\section*{Radio-frequency shift of the floating potential}

\subsection*{Statement}

A surface coupled to a radio-frequency (rf) source through a capacitor draws no direct current from a plasma. Let the sheath drop, defined as the potential of the sheath edge minus that of the surface, be
\begin{equation}
V(t)=V_0-V_1\cos\omega t ,
\label{eq:drop}
\end{equation}
where $V_1\ge 0$ is the amplitude across the sheath. For Maxwellian electrons of mass $m$ and temperature $T_e$, and singly charged positive ions of mass $M$ that arrive with the constant Bohm flux, the surface floats at the mean drop
\begin{equation}
V_0=\frac{kT_e}{e}\left[\frac12\ln\frac{M}{2\pi m}+\ln I_0\!\left(\frac{eV_1}{kT_e}\right)\right].
\label{eq:result}
\end{equation}
Here $k$ is Boltzmann's constant, $I_0$ is the modified Bessel function of the first kind and order zero, and $e$ is the elementary charge; the exponential function is written $\exp$ throughout. The first term is the floating drop $V_f$ without rf voltage. The second is the rectified part, or rf shift, $\Delta V=V_0-V_f$, by which the mean potential of the surface is lowered relative to the sheath edge. For $eV_1\gg kT_e$,
\begin{equation}
\Delta V\simeq V_1-\frac{kT_e}{2e}\ln\frac{2\pi eV_1}{kT_e},
\label{eq:large}
\end{equation}
and the difference between the two sides tends to zero as $eV_1/kT_e$ grows.

The premises are the following.
\begin{enumerate}
\item[(P1)] The sheath is planar. The surface is an equipotential, absorbs the electrons and ions that reach it, and emits no charge. No particles are created in the sheath, and negative ions are absent from the sheath and its edge.
\item[(P2)] The ion flux is constant in time and equals $\Gamma_i=n_su_B$, where $n_s$ is the density at the sheath edge and $u_B=(kT_e/M)^{1/2}$ is the Bohm speed.
\item[(P3)] The electrons supplied at the sheath edge are Maxwellian, with the same $n_s$ and a constant $T_e$, and they adjust instantaneously to the potential.
\item[(P4)] The drop has the form \eqref{eq:drop}. At each instant the potential falls monotonically from the edge to the surface, so that $V(t)\ge 0$.
\item[(P5)] The state is periodic, and the coupling capacitor does not leak.
\end{enumerate}
Premise (P4) requires $V_0\ge V_1$. It is shown below that, for $M\gg m$, this restricts $eV_1/kT_e$ to values up to about $M/(4\pi^2m)$.

\subsection*{Notation and floating condition}

Introduce the phase $\theta=\omega t$, the voltage $V_T=kT_e/e$, and the pure numbers
\begin{equation}
a=\frac{V_1}{V_T},\qquad \eta_f=\frac{V_f}{V_T},\qquad s=\frac{\Delta V}{V_T}.
\label{eq:scaled}
\end{equation}
Angle brackets denote the mean over one period of $\theta$, a prime denotes $d/da$, and fluxes count as positive towards the surface. The function $I_0$ is defined by the series
\begin{equation}
I_0(a)=\sum_{n=0}^{\infty}\frac{(a/2)^{2n}}{(n!)^2};
\label{eq:series}
\end{equation}
equivalently, it is the solution of the modified Bessel equation of order zero that is regular at $a=0$ and equals 1 there.

The surface, of area $A$, and the capacitor plate joined to it form an isolated conductor. By (P1) its total charge changes at the rate $eA(\Gamma_i-\Gamma_e)$, where $\Gamma_e$ is the electron flux at the surface. By (P5) the charge returns to its initial value after a period. Hence
\begin{equation}
\langle\Gamma_e\rangle=\Gamma_i .
\label{eq:float}
\end{equation}
Both derivations start from this condition, and neither uses a result of the other.

\subsection*{First derivation: electron orbits and the phase average}

This route counts the electrons that pass the barrier at each phase and integrates their flux over the period.

\paragraph{Instantaneous flux.}
Let $v$ be the velocity component towards the surface. The electrons that enter the sheath have the distribution
\begin{equation}
f(v)=n_s\left(\frac{m}{2\pi kT_e}\right)^{1/2}\exp\left(-\frac{mv^2}{2kT_e}\right),\qquad v>0,
\label{eq:maxwell}
\end{equation}
in which the two tangential components have been integrated out. Take the electrons to cross the sheath without collisions, in a potential that does not change during their transit. Their energy of normal motion is then conserved. Because the potential is monotonic, the highest barrier lies at the surface, and an electron arrives there if $v$ exceeds the speed $v_c$ defined by $\tfrac12 mv_c^2=eV$. Slower electrons are turned back. The flux that arrives is
\begin{equation}
\Gamma_e=\int_{v_c}^{\infty}vf(v)\,dv=\Gamma_0\exp\left(-\frac{V}{V_T}\right),\qquad
\Gamma_0=n_s\left(\frac{kT_e}{2\pi m}\right)^{1/2},
\label{eq:flux}
\end{equation}
where the integral follows from the substitution $u=mv^2/2kT_e$. The constant $\Gamma_0$ is the whole flux entering the sheath.

\paragraph{Average over the period.}
Insertion of \eqref{eq:drop} and \eqref{eq:flux} into \eqref{eq:float} gives
\begin{equation}
\Gamma_0\exp(-V_0/V_T)\,\langle\exp(a\cos\theta)\rangle=\Gamma_i ,
\label{eq:balance}
\end{equation}
and therefore
\begin{equation}
\frac{V_0}{V_T}=\ln\frac{\Gamma_0}{\Gamma_i}+\ln\langle\exp(a\cos\theta)\rangle .
\label{eq:split}
\end{equation}
By (P2), $\Gamma_0/\Gamma_i=(M/2\pi m)^{1/2}$; both the density and the temperature cancel from this ratio.

The power series of $\exp(a\cos\theta)$ converges uniformly in $\theta$ and may be averaged term by term. Odd powers of $\cos\theta$ change sign under a shift by half a period and have zero mean. For an even power, write $\cos\theta=[\exp(i\theta)+\exp(-i\theta)]/2$ and apply the binomial theorem. The middle term is independent of $\theta$ and the others average to zero, so that
\begin{equation}
\langle\cos^{2n}\theta\rangle=\frac{(2n)!}{4^n(n!)^2}.
\label{eq:moments}
\end{equation}
Comparison with \eqref{eq:series} yields
\begin{equation}
\langle\exp(a\cos\theta)\rangle=\sum_{n=0}^{\infty}\frac{a^{2n}}{(2n)!}\,\frac{(2n)!}{4^n(n!)^2}=I_0(a).
\label{eq:average}
\end{equation}
Equations \eqref{eq:split} and \eqref{eq:average} together are the result \eqref{eq:result}.

\paragraph{Large amplitude.}
The integrand of the average is even in $\theta$ and has its maximum at $\theta=0$, where the barrier is lowest. Take out the factor $\exp a$ and substitute $y=1-\cos\theta$, for which $d\theta=dy/[y(2-y)]^{1/2}$ on $0<\theta<\pi$:
\begin{equation}
I_0(a)=\frac{\exp a}{\pi}\int_0^2\frac{\exp(-ay)}{[y(2-y)]^{1/2}}\,dy .
\label{eq:laplace}
\end{equation}
The factor that multiplies $\exp(-ay)$ is integrable, and near $y=0$ it has the expansion
\begin{equation}
[y(2-y)]^{-1/2}=(2y)^{-1/2}\left(1+\frac y4+\frac{3y^2}{32}+\dots\right).
\end{equation}
These are the conditions of Watson's lemma, by which the asymptotic series for large $a$ is found by integrating each term from zero to infinity. The integrals of $y^{-1/2}$, $y^{1/2}$ and $y^{3/2}$ against $\exp(-ay)$ equal $(\pi/a)^{1/2}$ times $1$, $1/(2a)$ and $3/(4a^2)$, respectively. Thus
\begin{equation}
I_0(a)=\frac{\exp a}{(2\pi a)^{1/2}}\left[1+\frac1{8a}+\frac{9}{128a^2}+O(a^{-3})\right].
\end{equation}
Taking the logarithm, with $\ln(1+x)=x-x^2/2+\dots$, gives
\begin{equation}
s=a-\frac12\ln(2\pi a)+\frac1{8a}+\frac1{16a^2}+O(a^{-3}).
\label{eq:asym}
\end{equation}
The first two terms, multiplied by $V_T$, are \eqref{eq:large}. The leading remainder in $\Delta V$ is $V_T^2/(8V_1)$.

\subsection*{Second derivation: a differential equation in the amplitude}

This route treats the electrons as a fluid and follows the floating state as the amplitude is raised from zero at fixed $T_e$. It finds a differential equation for $s(a)$ without evaluating the phase integral.

\paragraph{Response of the electron fluid.}
Let $z$ run from the sheath edge to the surface, and let $\phi(z,t)$ be the potential and $n_e(z,t)$ the electron density. In an isothermal fluid without inertia or friction, the pressure gradient balances the electric force:
\begin{equation}
kT_e\frac{\partial n_e}{\partial z}=en_e\frac{\partial\phi}{\partial z}.
\label{eq:fluid}
\end{equation}
Division by $n_e$ and integration across the sheath give the density at the surface, $n_w=n_s\exp(-V/V_T)$. As the boundary condition, take the loss to the surface to be the one-sided flux of a Maxwellian gas of this density, given by the Hertz--Knudsen formula
\begin{equation}
\Gamma_e=\tfrac14 n_w\bar v,\qquad \bar v=\left(\frac{8kT_e}{\pi m}\right)^{1/2}.
\label{eq:knudsen}
\end{equation}
Without rf voltage the floating condition reads $n_w\bar v/4=n_su_B$. This fixes the starting point,
\begin{equation}
\eta_f=\ln\frac{\bar v}{4u_B}=\frac12\ln\frac{M}{2\pi m},\qquad s(0)=0 .
\label{eq:start}
\end{equation}

With rf voltage, define the normalised flux $g(\theta,a)=\Gamma_e/\Gamma_i$. It is positive and periodic in $\theta$, and the floating condition is $\langle g\rangle=1$ at each amplitude. Equations \eqref{eq:fluid} and \eqref{eq:knudsen} imply that a change of the drop changes the flux according to $d\ln g=-dV/V_T$. At fixed $a$, the mean $\langle g\rangle$ is therefore a smooth function of $s$ with negative derivative, falling from infinity to zero. The floating condition has a single root, and by the implicit function theorem this root $s(a)$ is smooth. Since $V/V_T=\eta_f+s(a)-a\cos\theta$,
\begin{equation}
\frac{\partial g}{\partial a}=(\cos\theta-s')\,g,\qquad
\frac{\partial g}{\partial\theta}=-a\,g\sin\theta .
\label{eq:response}
\end{equation}

\paragraph{Three moment relations.}
The condition $\langle g\rangle=1$ persists when $a$ changes, so the first of equations \eqref{eq:response} has zero mean. Hence
\begin{equation}
s'=\langle g\cos\theta\rangle .
\label{eq:m1}
\end{equation}
At $a=0$ the flux is constant, and so $s'(0)=0$. Differentiating \eqref{eq:m1} and using \eqref{eq:response} again gives
\begin{equation}
s''=\langle g\cos^2\theta\rangle-s'^2 .
\label{eq:m2}
\end{equation}
A third relation follows from periodicity. The derivative of $g\sin\theta$ with respect to $\theta$ has zero mean, and by the second of equations \eqref{eq:response} it equals $g\cos\theta-ag\sin^2\theta$. With \eqref{eq:m1},
\begin{equation}
s'=a\,\langle g\sin^2\theta\rangle .
\label{eq:m3}
\end{equation}
The two second moments add up to $\langle g\rangle=1$. Eliminating them between \eqref{eq:m2} and \eqref{eq:m3} closes the system:
\begin{equation}
s''+s'^2+\frac{s'}{a}=1 .
\label{eq:riccati}
\end{equation}

\paragraph{Solution.}
Equation \eqref{eq:riccati} is a Riccati equation for $s'$. The substitution $w=\exp s$ gives $w'=s'w$ and $w''=(s''+s'^2)w$, and makes it linear:
\begin{equation}
aw''+w'-aw=0,\qquad w(0)=1,\quad w'(0)=0 .
\label{eq:bessel}
\end{equation}
This is the modified Bessel equation of order zero. Its general solution is a combination of $I_0(a)$ and $K_0(a)$. The function $K_0$ diverges logarithmically at $a=0$ and is excluded by $w(0)=1$, which also fixes the coefficient of $I_0$ as 1. Thus $s=\ln I_0(a)$, and addition of \eqref{eq:start} proves \eqref{eq:result}.

\paragraph{Large amplitude.}
Equation \eqref{eq:m1} expresses $s'$ as a mean of $\cos\theta$ with a positive, normalised weight, so $s'<1$. Equation \eqref{eq:m3} shows that $s'>0$ for $a>0$. Consequently $1\le w\le\exp a$.

Infinity is an irregular singular point of rank one of \eqref{eq:bessel}. By the standard theorem for such points there are two solutions of the form $\exp(\pm a)$ times a power of $a$ times an asymptotic series in $1/a$, which may be differentiated term by term. Because $w\ge1$, the growing solution is present in $w$, and
\begin{equation}
s'=1+\frac{c_1}{a}+\frac{c_2}{a^2}+\frac{c_3}{a^3}+O(a^{-4}).
\end{equation}
Insert this in \eqref{eq:riccati}. The coefficients of $a^{-1}$, $a^{-2}$ and $a^{-3}$ give
\begin{equation}
2c_1+1=0,\qquad 2c_2+c_1^2=0,\qquad 2c_3+2c_1c_2-c_2=0,
\end{equation}
so that $c_1=-1/2$ and $c_2=c_3=-1/8$. Integration yields
\begin{equation}
s=a-\frac12\ln a+\ln B+\frac1{8a}+\frac1{16a^2}+O(a^{-3}),
\label{eq:asym2}
\end{equation}
with a constant $B$ that has to be found from the conditions at $a=0$.

To find it, introduce the Laplace transform $W(p)=\int_0^\infty w(a)\exp(-pa)\,da$, which converges for $p>1$. The transforms of $aw''$, $w'$ and $aw$ are $1-d(Wp^2)/dp$, $pW-1$ and $-dW/dp$. Equation \eqref{eq:bessel} becomes
\begin{equation}
(p^2-1)\frac{dW}{dp}=-pW,\qquad\text{whence}\qquad W=\frac{1}{(p^2-1)^{1/2}} .
\label{eq:transform}
\end{equation}
The constant of integration has been fixed by the initial-value theorem, $pW\to w(0)=1$ as $p\to\infty$.

Now let $p$ approach 1 from above. Any bounded interval of $a$ makes a finite contribution to $W$, so the divergence comes from the tail $w\simeq Ba^{-1/2}\exp a$ and has the form $B[\pi/(p-1)]^{1/2}$. By \eqref{eq:transform} the same divergence is $[2(p-1)]^{-1/2}$. Equating the two gives $B=(2\pi)^{-1/2}$. With this value \eqref{eq:asym2} proves \eqref{eq:large}, and it agrees with \eqref{eq:asym} in each term shown.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use (P1)--(P5), and both take the waveform and the ion flux as given. Neither solves Poisson's equation, so the sheath thickness and the shape of the potential do not enter. The frequency and the coupling capacitance are absent from \eqref{eq:result}; they are constrained through the premises of a constant ion flux, instantaneous electrons and a sinusoidal drop. The amplitude $V_1$ belongs to the one sheath considered, and its relation to a generator voltage requires a description of the rest of the circuit. Both routes take the periodic state as a premise and do not describe the approach to it.

In both routes the Bohm value of the ion flux is needed for $V_f$ and drops out of $\Delta V$. Any other constant ion flux replaces $V_f$ by $V_T\ln(\Gamma_0/\Gamma_i)$ and leaves the shift $V_T\ln I_0(a)$ unchanged, provided that $V(t)$ remains non-negative.

\paragraph{The orbit route.}
The first derivation assumes collisionless passage through a potential that is frozen during the transit, and it uses monotonicity to place the barrier at the surface. It makes no assumption about the distribution of the returning electrons. The Maxwellian form \eqref{eq:maxwell} is needed for those incoming electrons whose energy of normal motion exceeds $e(V_0-V_1)$, since slower ones do not reach the surface at any phase.

The sinusoidal waveform is not needed for the step from \eqref{eq:flux} to \eqref{eq:split}. For a drop $V_0+\tilde V(\theta)\ge0$, where $\tilde V$ is any bounded periodic function with zero mean, the same step gives
\begin{equation}
\Delta V=V_T\ln\langle\exp(-\tilde V/V_T)\rangle .
\label{eq:general}
\end{equation}
By Jensen's inequality this shift is non-negative. A square wave that spends half the period at each of $\pm V_1$ gives $\Delta V=V_T\ln\cosh a$, which tends to $V_1-V_T\ln2$. The Bessel function and the logarithm of the amplitude in \eqref{eq:large} thus depend on the waveform.

\paragraph{The amplitude route.}
The second derivation follows no orbit. It assumes instead that the electrons are isothermal throughout the sheath, that the force balance \eqref{eq:fluid} holds, and that the loss is given by the boundary condition \eqref{eq:knudsen}. From these it takes two facts: the static floating drop, and the constant logarithmic slope $d\ln\Gamma_e/dV=-1/V_T$. It compares floating states at different amplitudes and equal $T_e$. A change of $n_s$ with amplitude has no effect, because $n_s$ cancels from $g$. The sinusoid is used in the closure: the waveform $\cos\theta$ and its derivative have squares that add up to 1, which reduces the moment relations to the single equation \eqref{eq:riccati}.

The two electron models give the same flux but different densities at the surface. In the orbit model, conservation of $f$ along trajectories gives the distribution $f(v)\exp(-V/V_T)$ for $v>0$ at the surface, and absorption leaves no electrons with $v<0$. The density there is $n_w/2$. The fluid boundary condition assigns a full Maxwellian of density $n_w$ and counts the half that moves towards the surface. That half coincides with the distribution of the orbit model, and it is all that enters the floating condition \eqref{eq:float}.

\subsection*{Consequences and range of amplitude}

For small amplitude, the logarithm of the series \eqref{eq:series} gives
\begin{equation}
s=\frac{a^2}{4}-\frac{a^4}{64}+O(a^6),
\label{eq:small}
\end{equation}
so the shift starts as $eV_1^2/(4kT_e)$. Since $0<s'<1$, it rises with amplitude and stays below $V_1$. By \eqref{eq:m2}, $s''$ is the variance of $\cos\theta$ with weight $g$ and is positive. Convexity and $s(0)=0$ imply $s<as'$. At fixed $V_1$ the derivative $\partial\Delta V/\partial V_T=s-as'$ is therefore negative: hotter electrons give a smaller shift.

The plot below shows the scaled shift $s=\ln I_0(a)$, which depends on no parameter other than $a$, together with the bound $s=a$, the leading term $a^2/4$ of \eqref{eq:small} and the large-amplitude form \eqref{eq:large} divided by $V_T$. The parabola follows the full result at small amplitude and exceeds it by 6.0 per cent at $a=1$. The large-amplitude form fails in that range, but it approaches the full result from below as $a$ grows and falls short by only 1.5 per cent at $a=4$.

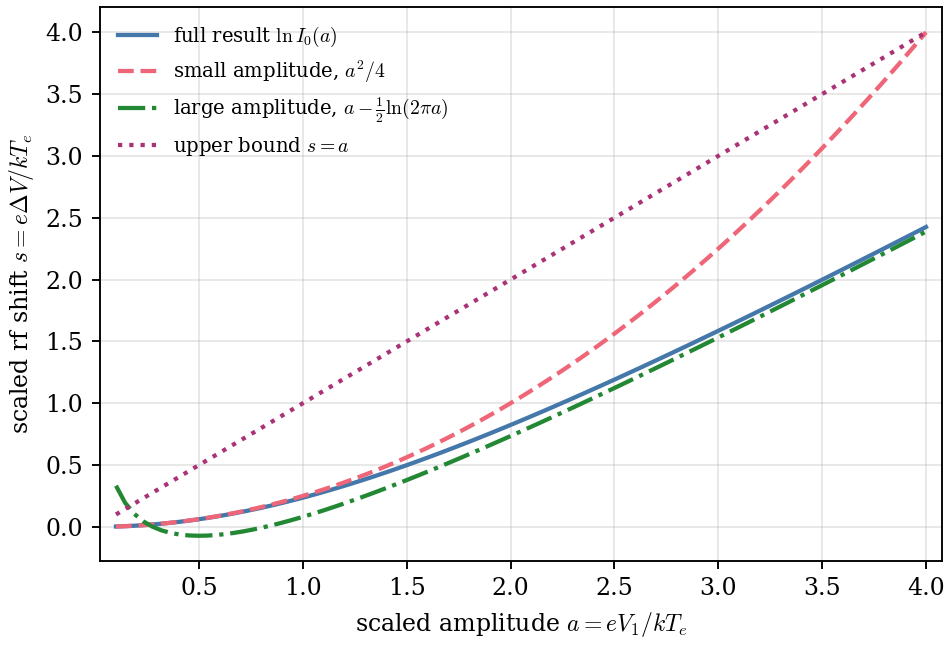

The normalised flux is $g=\exp(a\cos\theta)/I_0(a)$. Its peak value and the smallest drop, both reached at $\theta=0$, are
\begin{equation}
g_{\max}=\frac{\exp a}{I_0(a)}\simeq(2\pi a)^{1/2},\qquad
V_{\min}=V_0-V_1=V_f-V_T\ln g_{\max},
\label{eq:minimum}
\end{equation}
where the approximate form is for large $a$. For $2a>\ln2$ the flux exceeds half its peak value during the fraction
\begin{equation}
D=\frac1\pi\arccos\left(1-\frac{\ln2}{a}\right)
\label{eq:duty}
\end{equation}
of the period. Equations \eqref{eq:minimum} and \eqref{eq:duty} account for the logarithm in \eqref{eq:large}. At large amplitude the electrons arrive in pulses whose width falls as $a^{-1/2}$. Each pulse must cancel the ion charge of a whole period, so its height grows as $a^{1/2}$, and the barrier at the peak must lie below $V_f$ by $V_T\ln(2\pi a)^{1/2}$.

Because $s'<1$, the smallest drop decreases steadily with amplitude, and by \eqref{eq:asym} it reaches zero at a finite value $a=a_*$. There $g_{\max}=(M/2\pi m)^{1/2}$, and for $M\gg m$ the large-amplitude form of $g_{\max}$ gives
\begin{equation}
a_*\simeq\frac{M}{4\pi^2m}.
\label{eq:limit}
\end{equation}
For larger $a$, equation \eqref{eq:result} would require a peak electron flux above the whole incoming flux $\Gamma_0$, and (P4) would be violated. Within the premises, \eqref{eq:result} thus holds for $0\le a\le a_*$, and \eqref{eq:large} describes the sheath for $1\ll a\le a_*$.

\subsection*{Example: a silicon wafer in chlorine}

A capacitively coupled silicon wafer faces a $\mathrm{Cl}_2$ plasma, and the amplitude across its sheath is 100 V. The wafer is modelled as the absorbing equipotential of (P1), so no bulk property of silicon enters. The model assumes an electron temperature given by $kT_e=$ 3 eV, a single positive ion, $\mathrm{Cl}_2^+$, of mass 70.9 amu, and no negative ions at the sheath edge. The values that follow are those of this model.

The scaled amplitude is $a=$ 33.3, and $\eta_f=$ 4.97. Without rf voltage the wafer floats at a drop of 14.9 V. The rf shift is 92.0 V, which brings the mean drop to 106.9 V. The form \eqref{eq:large} falls short of the full shift by 0.011 V; the leading remainder $V_T^2/(8V_1)$ is 0.011 V. The table compares the two expressions at this amplitude and at three lower ones, with the other parameters unchanged.

\begin{center}
\begin{tabular}{cccccc}
\hline
$V_1$ (V) & $a$ & $\Delta V$ (V) & Eq.~\eqref{eq:large} (V) & $V_0$ (V) & $V_{\min}$ (V)\\
\hline
3 & 1 & 0.71 & 0.24 & 15.6 & 12.6\\
10 & 3.33 & 5.58 & 5.44 & 20.5 & 10.5\\
30 & 10 & 23.83 & 23.79 & 38.7 & 8.7\\
100 & 33.3 & 91.99 & 91.98 & 106.9 & 6.9\\
\hline
\end{tabular}
\end{center}

At 100 V the drop swings between 6.9 V and 206.9 V. It stays positive, as (P4) requires, and $a$ lies below the limit \eqref{eq:limit}, which is 3270. The electron flux peaks at 14.4 times the ion flux and exceeds half of that peak during 6.5 per cent of the period. Replacing $\mathrm{Cl}_2^+$ by $\mathrm{Cl}^+$, of half the mass, lowers both $V_f$ and $V_0$ by $(V_T/2)\ln2$, or 1.04 V, and leaves the rf shift unchanged.